\section*{Appendix: Loss of a flat conductor covered with isolated metal spheres}

\subsection*{Result and premises}

A flat conductor of area $A$ carries $N$ isolated conducting spheres of radius $a$. A uniform magnetic field of angular frequency $\omega$ acts tangentially to the flat surface. The ratio $K$ of the total loss to the loss of the flat surface alone tends to
\begin{equation}
K_\infty = 1+\frac{6\pi N a^2}{A}
\label{eq:general}
\end{equation}
when the skin depth $\delta$ becomes small compared with $a$, while $a$ stays small compared with the free-space wavelength $\lambda$. The smallest model that yields this result is one sphere on one cell of area $A/N$. Its response to a uniform field contains a single dipole amplitude, which is found below in closed form for any ratio $a/\delta$.

The premises are as follows.
\begin{itemize}
\item Sphere and flat conductor have the same resistivity $\rho$ and the permeability $\mu_0$, and they obey the local Ohm law.
\item Each sphere is electrically insulated and feels the applied field alone. Fields scattered by the other spheres and by the flat surface are left out, and so is the effect of the spheres on the flat surface. The losses therefore add.
\item The drive is magnetic, and displacement current is left out. This is the use made of $a\ll\lambda$: the applied field is uniform across a sphere, and the field outside it is quasi-static.
\end{itemize}

Fields are real parts of complex amplitudes times $e^{-i\omega t}$. The applied amplitude $H_0$ is a real peak value, so time averages carry a factor $1/2$. The skin depth and surface resistance are
\begin{equation}
\delta=\sqrt{\frac{2\rho}{\omega\mu_0}},\qquad
R_s=\frac{\rho}{\delta}=\frac{\omega\mu_0\delta}{2}.
\label{eq:skin}
\end{equation}

\subsection*{Loss of the flat surface}

At depth $y$ the tangential field is $H_0e^{iky}$ with $k=(1+i)/\delta$. The current density has the magnitude $|k|H_0e^{-y/\delta}=\sqrt2\,H_0e^{-y/\delta}/\delta$. The mean Joule loss over the area $A$ is
\begin{equation}
P_{\rm flat}=\frac{\rho A}{2}\int_0^\infty
\frac{2H_0^2}{\delta^2}\,e^{-2y/\delta}\,dy
=\frac12R_sH_0^2A .
\label{eq:flat}
\end{equation}

\subsection*{Field of one sphere}

Spherical coordinates $(r,\theta,\varphi)$ are centred on the sphere, with the polar axis along the applied field and hence parallel to the flat surface. By axial symmetry the vector potential has the single component $A_\varphi$, and the electric field is $E_\varphi=i\omega A_\varphi$. Inside the sphere, Amp\`ere's law with the current density $E_\varphi/\rho$ gives
\begin{equation}
(\nabla^2\mathbf A)_\varphi+k^2A_\varphi=0,\qquad
k^2=\frac{i\omega\mu_0}{\rho}=\frac{2i}{\delta^2}.
\end{equation}
The applied potential is $\tfrac12\mu_0H_0r\sin\theta$. Its angular dependence is preserved, and the solutions are
\begin{equation}
A_\varphi=
\begin{cases}
C\,j_1(kr)\sin\theta, & r<a,\\[4pt]
\dfrac{\mu_0H_0}{2}\left(r-\dfrac{g\,a^3}{r^2}\right)\sin\theta, & r>a,
\end{cases}
\label{eq:ansatz}
\end{equation}
where $j_0(x)=\sin x/x$ and $j_1(x)=\sin x/x^2-\cos x/x$. The number $g$ measures the induced dipole moment, $m=-2\pi a^3gH_0$.

The potential $A_\varphi$ is continuous at $r=a$. The tangential magnetic field
\begin{equation}
H_\theta=-\frac{1}{\mu_0r}\,\frac{\partial(rA_\varphi)}{\partial r}
\label{eq:htheta}
\end{equation}
is continuous as well, because a finite resistivity permits no surface current sheet. With $z=ka$ and $(xj_1)'=xj_0-j_1$, the two conditions read
\begin{equation}
Cj_1(z)=\frac{\mu_0H_0a}{2}(1-g),\qquad
C\,[zj_0(z)-j_1(z)]=\frac{\mu_0H_0a}{2}(2+g).
\end{equation}
Their sum is $Czj_0(z)=\tfrac32\mu_0H_0a$, which fixes $C$. The first condition then gives $g$:
\begin{equation}
C=\frac{3\mu_0H_0a}{2\sin z},\qquad
g=1-\frac{3j_1(z)}{zj_0(z)}
=1-\frac{3}{z^2}+\frac{3\cot z}{z}.
\label{eq:g}
\end{equation}

\subsection*{Absorbed power}

The power entering the sphere is the inward flux of the Poynting vector through $r=a$. Its radial component contains $-E_\varphi H_\theta^*$, so
\begin{equation}
P_1=\frac12\,{\rm Re}\oint E_\varphi H_\theta^*\,dS .
\end{equation}
On the surface, equations \eqref{eq:ansatz} and \eqref{eq:htheta} give
\begin{equation}
E_\varphi=\frac{i\omega\mu_0H_0a}{2}(1-g)\sin\theta,\qquad
H_\theta=-\frac{H_0}{2}(2+g)\sin\theta .
\label{eq:surface}
\end{equation}
Two relations complete the calculation: ${\rm Im}[(1-g)(2+g^*)]=-3\,{\rm Im}\,g$, and $\oint\sin^2\theta\,dS=8\pi a^2/3$. The result is
\begin{equation}
P_1=-\pi\omega\mu_0a^3H_0^2\,{\rm Im}\,g .
\label{eq:pim}
\end{equation}

Let $u=a/\delta$, so that $z=(1+i)u$. The cotangent separates into real and imaginary parts as
\begin{equation}
\cot[(1+i)u]=\frac{\sin2u-i\sinh2u}{\cosh2u-\cos2u}.
\end{equation}
Together with $1/z=(1-i)/(2u)$ and $1/z^2=-i/(2u^2)$ this gives
\begin{equation}
{\rm Im}\,g=-\frac{3}{2u}F(u),\qquad
F(u)=\frac{\sinh2u+\sin2u}{\cosh2u-\cos2u}-\frac1u .
\label{eq:F}
\end{equation}
Insertion into \eqref{eq:pim}, with $\omega\mu_0\delta=2R_s$, yields
\begin{equation}
P_1=\frac12R_sH_0^2\;6\pi a^2F(a/\delta).
\label{eq:p1}
\end{equation}
The $N$ isolated spheres feel the same field and absorb $NP_1$. Division by \eqref{eq:flat} gives the closed form for finite skin depth,
\begin{equation}
K=\frac{P_{\rm flat}+NP_1}{P_{\rm flat}}
=1+\frac{6\pi Na^2}{A}\,F(a/\delta).
\label{eq:K}
\end{equation}
This depends on $N$ and $A$ through $N/A$ alone, so one sphere on the area $A/N$ has the same ratio as the whole surface.

\subsection*{Comparison with the general statement}

The identity $\sinh2u-\cosh2u=-e^{-2u}$ turns \eqref{eq:F} into
\begin{equation}
F(u)=1-\frac1u+\varepsilon(u),\qquad
\varepsilon(u)=\frac{\sin2u+\cos2u-e^{-2u}}{\cosh2u-\cos2u}.
\label{eq:asym}
\end{equation}
Since $|\sin2u+\cos2u|\le\sqrt2$, the remainder obeys $|\varepsilon(u)|\le(1+\sqrt2)/(\cosh2u-1)$ and vanishes exponentially for large $u$. Hence $F\to1$, and \eqref{eq:K} becomes \eqref{eq:general}. The limit can be taken at fixed frequency by letting $\rho\to0$, which leaves $a/\lambda$ unchanged.

The factor $6\pi$ also follows from the surface field. For $\delta/a\to0$ equation \eqref{eq:g} gives $g\to1$, and \eqref{eq:surface} gives $|H_\theta|=\tfrac32H_0\sin\theta$. The surface resistance then produces the loss
\begin{equation}
\frac{R_s}{2}\oint|H_\theta|^2dS
=\frac{R_s}{2}\,\frac{9H_0^2}{4}\,\frac{8\pi a^2}{3}
=\frac12R_sH_0^2\,6\pi a^2 .
\end{equation}
The sphere thus absorbs as much as a flat area equal to $3/2$ of its own surface $4\pi a^2$. The factor $3/2$ is the product of the squared field enhancement $9/4$ at the equator and the surface average $2/3$ of $\sin^2\theta$.

\subsection*{Numbers for a model foil}

Consider a model metal foil with nodules of radius 2 $\mu$m, one per 200 $\mu$m$^2$, at 20 GHz. The resistivity is assumed to be 20 n$\Omega\,$m. Equation \eqref{eq:skin} gives a skin depth of 0.503 $\mu$m and hence $a/\delta=$ 3.97. The free-space wavelength is 15.0 mm, and $a/\lambda$ is 1.33 × 10⁻⁴.

The limiting formula \eqref{eq:general} gives an added loss of 0.377 times the flat loss, so $K_\infty=$ 1.377. The closed form gives $F=$ 0.749 and $K=$ 1.282. The finite skin depth therefore lowers the added loss by 25.1 per cent of its limiting value. The first two terms of \eqref{eq:asym} alone give $K=$ 1.282.

The Joule heat inside the sphere provides a separate check of \eqref{eq:p1}. It is
\begin{equation}
P_1=\frac{\omega^2|C|^2}{2\rho}\,\frac{8\pi a^3}{3}
\int_0^1|j_1(zs)|^2s^2\,ds ,\qquad s=\frac ra .
\end{equation}
For an assumed field amplitude of 100 A/m, numerical integration gives 11.221 nW, and \eqref{eq:p1} gives 11.221 nW. The amplitude cancels in $K$.

The table follows the same foil through four frequencies, with the resistivity held fixed. Each fourfold rise in frequency halves $\delta$.

\begin{center}
\begin{tabular}{ccccc}
\hline
Frequency (GHz) & $\delta$ ($\mu$m) & $a/\delta$ & $F$ & $K$\\
\hline
5 & 1.01 & 1.99 & 0.444 & 1.167\\
20 & 0.503 & 3.97 & 0.749 & 1.282\\
80 & 0.252 & 7.95 & 0.874 & 1.330\\
320 & 0.126 & 15.9 & 0.937 & 1.353\\
\hline
Limit $\delta/a\to0$ & 0 & $\infty$ & 1 & 1.377\\
\hline
\end{tabular}
\end{center}

Down the table $F$ rises towards 1 and $K$ towards the general value. Equation \eqref{eq:asym} also states how small $\delta$ must be for a chosen tolerance. With $\varepsilon$ dropped, the added loss falls short of its limit by the fraction $p$ when $\delta/a=p$, which corresponds to the frequency
\begin{equation}
f_p=\frac{\rho}{\pi\mu_0p^2a^2}.
\end{equation}
For $p$ equal to 5 per cent, the model foil gives $f_p=$ 507 GHz. There $a/\lambda$ is 0.00338. At a fixed tolerance $f_p$ varies as $1/a^2$, so nodules of half the radius need four times the frequency to come equally close to \eqref{eq:general}.

Frequency is the variable in the plot of $K$ for the model foil, which compares the closed form \eqref{eq:K} with the first two terms of \eqref{eq:asym} at fixed $a=$ 2 $\mu$m, $A/N=$ 200 $\mu$m$^2$ and $\rho=$ 20 n$\Omega\,$m. From 20 GHz upwards the two curves cannot be told apart, yet they approach the limit $K_\infty$ only slowly. The vertical line marks $f_p$ for $p$ equal to 5 per cent.

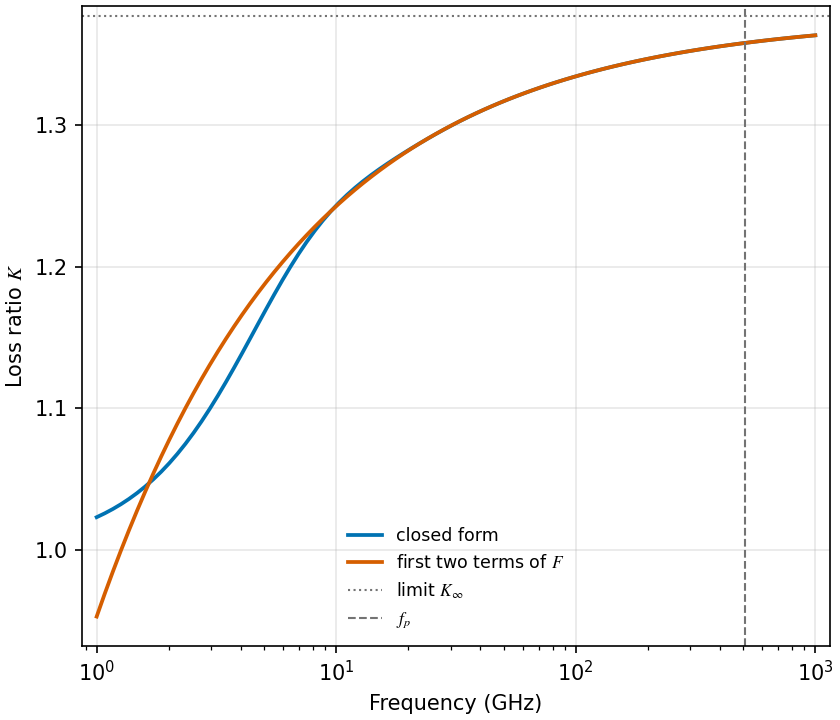

